Dear colleague,

If the excitons in your sheet are small enough for the electron–hole attraction to be logarithmic, their level spacings do not depend on the reduced mass. Two levels, with one wave function each, show this in closed form.

**The attraction.** Take isotropic parabolic bands with reduced mass $\mu$, in a sheet of zero thickness between media of mean relative permittivity $K$. I use SI units and measure energies from the free electron–hole edge. The relative motion has $H=T+V$ with $T=-\hbar^2\nabla^2/2\mu$. For $V$ take the Rytova–Keldysh potential, whose two-dimensional Fourier transform $-e^2/[2\varepsilon_0q(K+r_0q)]$ defines the screening length $r_0$. Writing $1/(q+K/r_0)$ as a Laplace integral and using $\int_0^\infty J_0(qr)e^{-qs}dq=(r^2+s^2)^{-1/2}$ gives

$$V=-Ug(x),\qquad g(x)=\int_0^\infty\frac{e^{-xt}\,dt}{\sqrt{1+t^2}},\qquad U=\frac{e^2}{4\pi\varepsilon_0r_0},\qquad x=\frac{Kr}{r_0}.$$

Integration by parts gives $g=x\int_0^\infty e^{-xt}\operatorname{arsinh}t\,dt$. As $x\to0$ we may replace $\operatorname{arsinh}t$ by $\ln 2t$, so $g$ approaches $-\ln(x/2)-\gamma$, with Euler's constant $\gamma$. Moreover,

$$-g'(x)=\frac1x-\int_0^\infty\Big(1-\frac{t}{\sqrt{1+t^2}}\Big)e^{-xt}\,dt,$$

and the last integral lies between 0 and 1. Integrating over $x$,

$$-Ux<V-U\ln\frac{r}{r_c}<0,\qquad r_c=\frac{2e^{-\gamma}r_0}{K}.\tag{1}$$

For states with radii far below $r_0/K$ I therefore take $V=U\ln(r/r_c)$.

**The two-level model.** A spacing needs two levels. Choose

$$\Phi_\ell\propto r^\ell e^{-r/b}e^{i\ell\varphi},\qquad \ell=0\ (1s),\quad \ell=1\ (2p),$$

each with its own width $b$, to be fixed by minimising its energy. Their angular momenta differ, so $H$ does not mix them. Averages with the radial weight $r^{2\ell+1}e^{-2r/b}$ are gamma integrals:

$$\langle T\rangle=\frac{\hbar^2}{2\mu}\Big\langle\Big(\frac{\ell}{r}-\frac1b\Big)^2+\frac{\ell^2}{r^2}\Big\rangle=\frac{\hbar^2}{2\mu b^2},$$

$$\langle r\rangle=(\ell+1)b,\qquad \Big\langle\ln\frac{2r}{b}\Big\rangle=\psi(2\ell+2).$$

Here $\psi$ is the digamma function, with $\psi(2)=1-\gamma$ and $\psi(4)=11/6-\gamma$. The energy is

$$E_\ell(b)=\frac{\hbar^2}{2\mu b^2}+U\Big[\ln\frac{b}{2r_c}+\psi(2\ell+2)\Big].$$

Its minimum requires $\hbar^2/\mu b^2=U$, so for both levels

$$b=a\equiv\frac{\hbar}{\sqrt{\mu U}},\qquad\langle T\rangle=\frac U2.$$

A heavier exciton shrinks by just the amount that keeps its kinetic energy fixed. The levels and their spacing are

$$E_{1s}=U\Big[\frac32+\ln\frac{Ka}{4r_0}\Big],\qquad E_{2p}=U\Big[\frac73+\ln\frac{Ka}{4r_0}\Big],\qquad\Delta=E_{2p}-E_{1s}=\frac56U.$$

The mass and the surroundings enter through a logarithm common to both levels, which cancels in $\Delta$.

**Numbers.** Assume a model sheet with $r_0$ = 20 nm, $\mu/m_e$ = 0.2 and $K$ = 1, where $m_e$ is the free-electron mass. Then $U$ = 72.0 meV. The table adds half and twice that mass.

| $\mu/m_e$ | $a$ (nm) | $\langle T\rangle$ (meV) | $E_{1s}$ (meV) | $E_{2p}$ (meV) | $\Delta$ (meV) |
|---|---|---|---|---|---|
| 0.1 | 3.25 | 36.0 | -122.6 | -62.6 | 60.0 |
| 0.2 | 2.30 | 36.0 | -147.5 | -87.5 | 60.0 |
| 0.4 | 1.63 | 36.0 | -172.5 | -112.5 | 60.0 |

Each doubling of the mass lowers both levels by $(U/2)\ln2$ = 25.0 meV.

**The general statement.** Substituting $r=a\rho$ in the logarithmic Hamiltonian, with no restriction on the wave function, gives

$$H=U\Big[-\frac12\nabla_\rho^2+\ln\rho\Big]+U\ln\frac{a}{r_c}.$$

The operator in square brackets contains no parameter, so its eigenvalues $\lambda_n$ are pure numbers and

$$E_n=U\Big[\lambda_n+\ln\frac{a}{r_c}\Big].$$

All spacings $U(\lambda_n-\lambda_{n'})$ are thus independent of $\mu$ and $K$. Since $a\propto\mu^{-1/2}$, we have $\mu\,\partial E_n/\partial\mu=-U/2$. The Hellmann–Feynman theorem equates this derivative to $-\langle T\rangle$, so every eigenstate has $\langle T\rangle=U/2$.

The model reproduces both properties because its family of functions is closed under a change of scale. What it approximates is the pure numbers: it gives $\lambda_\ell=\frac12-\ln2+\psi(2\ell+2)$, a variational upper bound on the lowest eigenvalue for each $\ell$. To compare, I diagonalised the bracket in the ten functions $\rho^{\ell+k}e^{-\rho}e^{i\ell\varphi}$, $k=0,\dots,9$, for each $\ell$.

| Functions per level | $\lambda_{1s}$ | $\lambda_{2p}$ | $\Delta/U$ | $\Delta$ (meV) |
|---|---|---|---|---|
| one | 0.230 | 1.063 | 0.833 | 60.0 |
| ten | 0.180 | 1.040 | 0.860 | 61.9 |

The closed form $5U/6$ lies 3.1% below the ten-function spacing.

**The radius condition.** The mean radii in units of $r_0/K$ are $(\ell+1)\eta$, with $\eta=Ka/r_0$. At the assumed mass they are 0.115 for $1s$ and 0.230 for $2p$. By (1), restoring the full potential in the two functions with $b=a$ lowers each mean energy by less than $(\ell+1)\eta U$. Using $\langle e^{-xt}\rangle=(1+\eta t/2)^{-2\ell-2}$, their spacing becomes

$$\Delta'=U\int_0^\infty\frac{(1+\eta t/2)^{-2}-(1+\eta t/2)^{-4}}{\sqrt{1+t^2}}\,dt,$$

which tends to $5U/6$ as $\eta\to0$. For the three masses, in increasing order, $\Delta'$ is 51.5, 53.6 and 55.2 meV. At these finite radii a fourfold increase in mass thus raises the model's spacing by 7.2%. In the limit $\eta\to0$, a $1s$–$2p$ spacing that you measure fixes $U$, and hence $r_0$, without knowledge of $\mu$ or $K$.

The reduced mass is varied in the figure, which shows the model's spacing $\Delta'$ in the full potential for $K=1$, 2 and 4, with $r_0$ = 20 nm and $b=a$ throughout. All three curves lie below the logarithmic value $5U/6$ = 60.0 meV and rise slowly towards it as the exciton becomes heavier. Since $\mu$ and $K$ enter only through $\eta\propto K/\sqrt{\mu}$, the limit is approached most closely by a heavy exciton in surroundings of low permittivity.

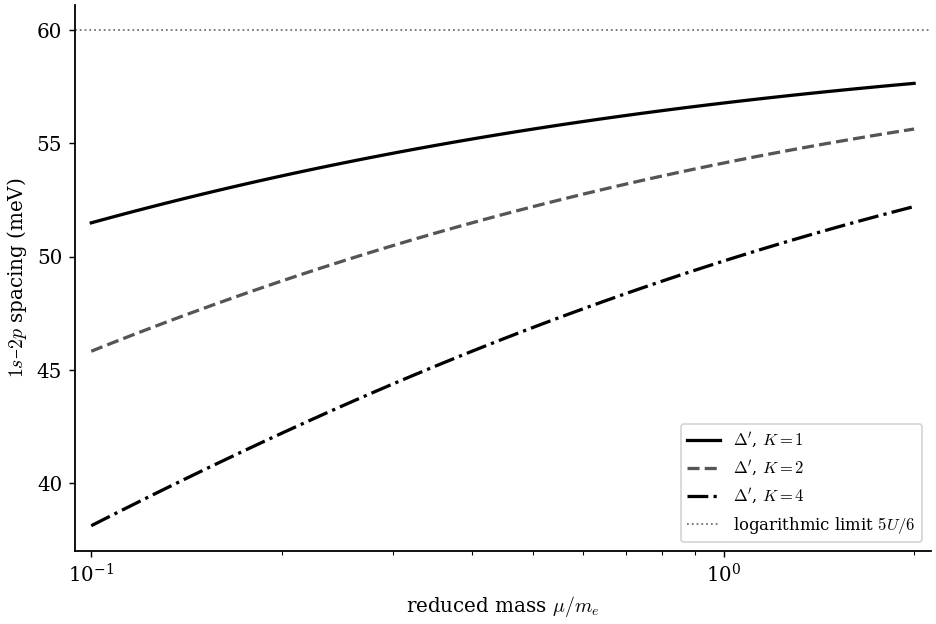

